# Grain-boundary resistivity from a computed transmission

## 1. Premises and conventions

I take a straight metal line of cross-section $A$ that carries current along $x$. It contains $n$ identical planar grain boundaries perpendicular to $x$, one after each grain of length $D$. My aim is to turn the transmission of a single boundary into a term of the line's resistivity.

The elementary charge is $e>0$. $N$ is the number of propagating modes at the Fermi energy, counted per direction of travel and **per spin**, and $m=N/A$ is the same number per area. Both spins behave alike and no scatterer flips the spin, so spin enters as an explicit factor 2.

I use these premises:

1. Every grain and both leads have the same $N$.
2. Electrons scatter independently and elastically. Over the energies at which the two leads differ in occupation, $N$ and all scattering probabilities are constant.
3. Phases are randomised between successive boundaries, so I add probabilities instead of amplitudes.
4. Modes are mixed: the flux that reaches a boundary, from either side, is spread evenly over the $N$ modes. The same holds for the flux that reaches any thin slice of a grain.
5. A slice of grain of thickness $dx$ reflects a mean fraction $dx/\lambda$ of the flux incident on it. This defines the backscattering length $\lambda$.
6. The leads absorb all flux that reaches them and emit with occupations $f_L(E)$ and $f_R(E)$.

## 2. One transmission is enough for a boundary

A transport calculation for a single boundary between two perfect half-crystals gives flux-normalised amplitudes, which I collect in

$$
S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix}.
$$

Here $r,t$ belong to incidence from the left and $r',t'$ to incidence from the right. Each block is $N\times N$. The mean transmission per mode is

$$
T=\frac1N\sum_{i,j}|t_{ji}|^2 .
$$

Flux conservation makes $S$ unitary, so each column and each row has unit norm. Summing over the columns for left incidence, and then over the rows for exit to the left, I get

$$
\sum|r|^2+\sum|t|^2=N,\qquad \sum|r|^2+\sum|t'|^2=N .
$$

Subtraction gives $\sum|t'|^2=\sum|t|^2=NT$. The columns for right incidence then give $\sum|r'|^2=N(1-T)$. An evenly spread flux is therefore transmitted with probability $T$ and reflected with probability $1-T$ from both sides. This step did not need time-reversal symmetry.

If the boundary is periodic in its plane, the wavevector $\mathbf k_\parallel$ of the in-plane cell is conserved and $t$ splits into blocks. Let $\tau(\mathbf k_\parallel)$ be the sum of $|t_{ji}|^2$ in one block and $N(\mathbf k_\parallel)$ the number of modes of the perfect crystal in the same in-plane cell, of area $A_c$. On a uniform grid of $N_k$ points the definitions become

$$
T=\frac{\sum_{\mathbf k_\parallel}\tau(\mathbf k_\parallel)}{\sum_{\mathbf k_\parallel}N(\mathbf k_\parallel)},\qquad
m=\frac{1}{N_kA_c}\sum_{\mathbf k_\parallel}N(\mathbf k_\parallel).
$$

I divide the sums, and do not average the ratios $\tau/N$, because each mode has equal weight in $T$.

## 3. Current in terms of occupations

At energy $E$ let $a$ be the mean occupation of the right-moving modes and $b$ that of the left-moving modes. One mode has $dk/2\pi$ states per unit length, and its velocity is $v=\hbar^{-1}dE/dk$. The product $v\,dk/2\pi$ equals $dE/h$, so the velocity cancels. With both spins, the magnitude of the current is

$$
I=\frac{2e}{h}N\int j(E)\,dE,\qquad j=a-b .
$$

Elastic scattering conserves the flux at each energy, so in the steady state $j$ has the same value at every $x$.

## 4. Drop of occupation at one boundary

I mark values just left of the boundary by $-$ and just right of it by $+$. The outgoing occupations are

$$
a_+=Ta_-+(1-T)b_+,\qquad b_-=(1-T)a_-+Tb_+ .
$$

From the first equation,

$$
j=a_+-b_+=T(a_--b_+).
$$

The same equation gives the drop of the right-moving occupation:

$$
a_--a_+=(1-T)(a_--b_+)=\left(\frac1T-1\right)j .
$$

This is where $1/T-1$ comes from. The factor $1-T$ is the reflected share. The factor $1/T$ converts the net flux into the difference of the two incident occupations.

## 5. Drop of occupation inside a grain

A slice $dx$ is a weak scatterer with transmission $1-dx/\lambda$, and the argument of Section 2 gives it the same reflection from both sides. Hence

$$
a(x+dx)=\left(1-\frac{dx}{\lambda}\right)a(x)+\frac{dx}{\lambda}\,b(x+dx),
$$

and to first order in $dx$

$$
\frac{da}{dx}=-\frac{a-b}{\lambda}=-\frac{j}{\lambda}.
$$

Since $j$ is constant, $a$ falls linearly, and a grain of length $D$ contributes the drop $jD/\lambda$.

## 6. The whole chain

I add the drops of $n$ grains and $n$ boundaries. At the left end $a=f_L$. At the right end the left-moving occupation is $b=f_R$, so the right-moving one is $a=f_R+j$. Therefore

$$
f_L-(f_R+j)=j\left[n\left(\frac1T-1\right)+\frac{nD}{\lambda}\right],
$$

$$
j=\frac{f_L-f_R}{1+n\left(\frac1T-1\right)+\frac{nD}{\lambda}} .
$$

The leads have Fermi functions of equal temperature, with chemical potentials that differ by $eV$. One function is the other shifted by $eV$ in energy, and each falls from 1 to 0, so

$$
\int (f_L-f_R)\,dE=eV .
$$

By premise 2 the denominator of $j$ comes out of the energy integral. With $\mathcal R_n=V/I$ I obtain

$$
\mathcal R_n=\frac{h}{2e^2N}\left[1+n\left(\frac1T-1\right)+\frac{nD}{\lambda}\right].
$$

The leading 1 is the contact resistance $h/(2e^2N)$. It remains when there is no scatterer at all and does not grow with the length.

## 7. Resistivity

I define the resistivity by the resistance that one more cell, a grain with its boundary, adds to the line:

$$
\rho=\frac{A}{D}\left(\mathcal R_{n+1}-\mathcal R_n\right).
$$

The contact term cancels, and with $N=mA$

$$
\boxed{\;\rho=\rho_0+\frac{\gamma}{D},\qquad
\rho_0=\frac{h}{2e^2m\lambda},\qquad
\gamma=\frac{h}{2e^2m}\left(\frac1T-1\right)\;}
$$

The result does not depend on $n$. The quantity $\gamma$ is a resistance times an area, and it vanishes at $T=1$, as it must for a boundary that reflects nothing. If $m$ were counted with both spins included, the prefactor would read $h/(e^2m)$.

I can also write $\gamma$ with two computed conductances. For the supercell with the boundary $G_b=(2e^2/h)NT$, and for the perfect crystal of the same area $G_0=(2e^2/h)N$, so

$$
\gamma=A\left(\frac1{G_b}-\frac1{G_0}\right).
$$

The subtraction of $1/G_0$ removes the contact resistance, which belongs to the leads of the calculation and not to the boundary.

## 8. Check of the incoherent rule on two boundaries

For a single mode I can start from amplitudes. Two equal boundaries with reflection probability $R=1-T$ and round-trip phase $\varphi$ between them transmit

$$
T_2(\varphi)=\frac{T^2}{|1-Re^{i\varphi}|^2}=\frac{T^2}{1+R^2-2R\cos\varphi}.
$$

Averaging the transmission over a uniformly distributed phase gives

$$
\langle T_2\rangle=\frac{1}{2\pi}\int_0^{2\pi}T_2(\varphi)\,d\varphi=\frac{T^2}{1-R^2}=\frac{T}{2-T}.
$$

It follows that

$$
\frac{1}{\langle T_2\rangle}-1=2\left(\frac1T-1\right),
$$

which is the additivity of Section 6 for $n=2$ without scattering in the grains.

## 9. Three consequences

**Unequal boundaries.** If boundary $k$ has transmission $T_k$ and the grains have different lengths, the drops still add. For a line of total length $L$ with $n$ boundaries, I subtract the contact resistance, multiply by $A/L$ and find

$$
\rho=\rho_0+\frac{h}{2e^2m\bar D}\left(\left\langle\frac1{T_k}\right\rangle-1\right),\qquad \bar D=\frac Ln .
$$

The mean is taken over boundaries. Because $1/T$ is convex, $\langle 1/T_k\rangle\ge 1/\langle T_k\rangle$. Inserting the average transmission of different boundaries would thus give a lower bound on their contribution.

**Sensitivity to the computed transmission.** At fixed $m$,

$$
\frac{d\ln\gamma}{d\ln T}=-\frac{1}{1-T}.
$$

A relative error in $T$ is amplified by $1/(1-T)$, and the amplification grows as the boundary becomes more transparent.

**What mode mixing does.** Suppose instead that each mode $i$ keeps to its own channel, with transmission $T_i<1$ at every boundary, and that the grains do not scatter. Each channel is then a chain of its own, and the conductances of the channels add:

$$
\frac1{\mathcal R_n}=\frac{2e^2}{h}\sum_{i=1}^{N}\frac{1}{1+n(1/T_i-1)} .
$$

For $n\to\infty$ the product $n\mathcal R_n^{-1}$ tends to $(2e^2/h)\sum_iT_i/(1-T_i)$. The boundary coefficient becomes

$$
\gamma_{\text{unmixed}}=\frac{h}{2e^2m}\left\langle\frac{T_i}{1-T_i}\right\rangle^{-1}\le\gamma ,
$$

where the mean is over modes. The inequality follows because $T/(1-T)$ is convex. Without mixing, the transparent modes carry a larger share of the current along the whole line. With mixing, their flux is redistributed before each boundary, which is why the mean $T$ suffices.

## 10. Mode density of an isotropic metal

To evaluate the formula I need $m$. For a spherical Fermi surface of radius $k_F$, and a cross-section wide enough to replace the sum over transverse wavevectors by an integral, the modes fill a disc of radius $k_F$ with density $1/(2\pi)^2$ per area:

$$
m=\int_0^{k_F}\frac{2\pi k\,dk}{(2\pi)^2}=\frac{k_F^2}{4\pi},\qquad k_F=(3\pi^2n_e)^{1/3},
$$

where $n_e$ is the electron density with both spins.

I check the prefactor by a count that does not mention modes. The ballistic conductance per area is the flux of states at the Fermi energy through a plane:

$$
\frac{G_0}{A}=2e^2\int_{v_x>0}\frac{d^3k}{(2\pi)^3}\,v_x\,\delta(E-E_F)
=\frac{2e^2k_F^2}{(2\pi)^3\hbar}\int_0^{\pi/2}2\pi\cos\theta\sin\theta\,d\theta
=\frac{e^2k_F^2}{4\pi^2\hbar}.
$$

This equals $(2e^2/h)\,k_F^2/(4\pi)$, so the spin factor and the mode density are consistent.

## 11. Numerical illustration

I take a model metal line with an isotropic Fermi surface, boundary spacing $D=$ 20 nm and mean transmission $T=$ 0.85. The electron density, 80 nm⁻³, and the backscattering length in the grains, 50 nm, are assumed parameters. The results are therefore those of the model.

The Fermi wavevector is 13.3 nm⁻¹, and the mode density per spin is $m=$ 14.1 nm⁻². The remaining steps are:

| Quantity | Value |
|---|---|
| $h/(2e^2m)$ | 9.13 × 10⁻¹⁶ Ω m² |
| $1/T-1$ | 0.176 |
| $\gamma$ | 1.61 × 10⁻¹⁶ Ω m² |
| $\gamma/D$ | 8.05 × 10⁻⁹ Ω m |
| $\rho_0$ | 1.83 × 10⁻⁸ Ω m |
| $\rho$ | 2.63 × 10⁻⁸ Ω m |

The boundaries supply 30.6 % of the resistivity. The two terms would be equal at the spacing $D^*=\lambda(1/T-1)=$ 8.82 nm, in which $m$ has cancelled. The chosen spacing is larger than $D^*$, so scattering inside the grains gives the larger term. The amplification factor $1/(1-T)$ is 6.67: to first order, a relative error of 1 % in the transmission changes $\gamma$ by 6.67 %.

At which spacings do the boundaries, and not the grains, dominate the resistivity? The plot shows $\rho$ and its two terms against $D$, with $T=$ 0.85, $\lambda=$ 50 nm and $n_e=$ 80 nm⁻³ held fixed. To the left of $D^*$ the boundary term is the larger one, while to the right it keeps falling as $1/D$ and $\rho$ levels off towards $\rho_0$.

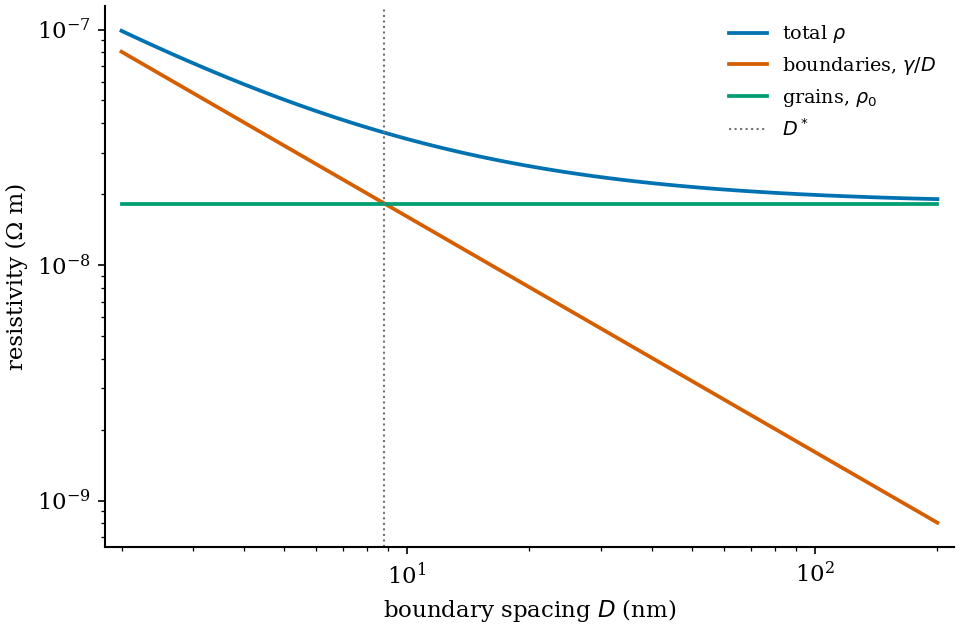

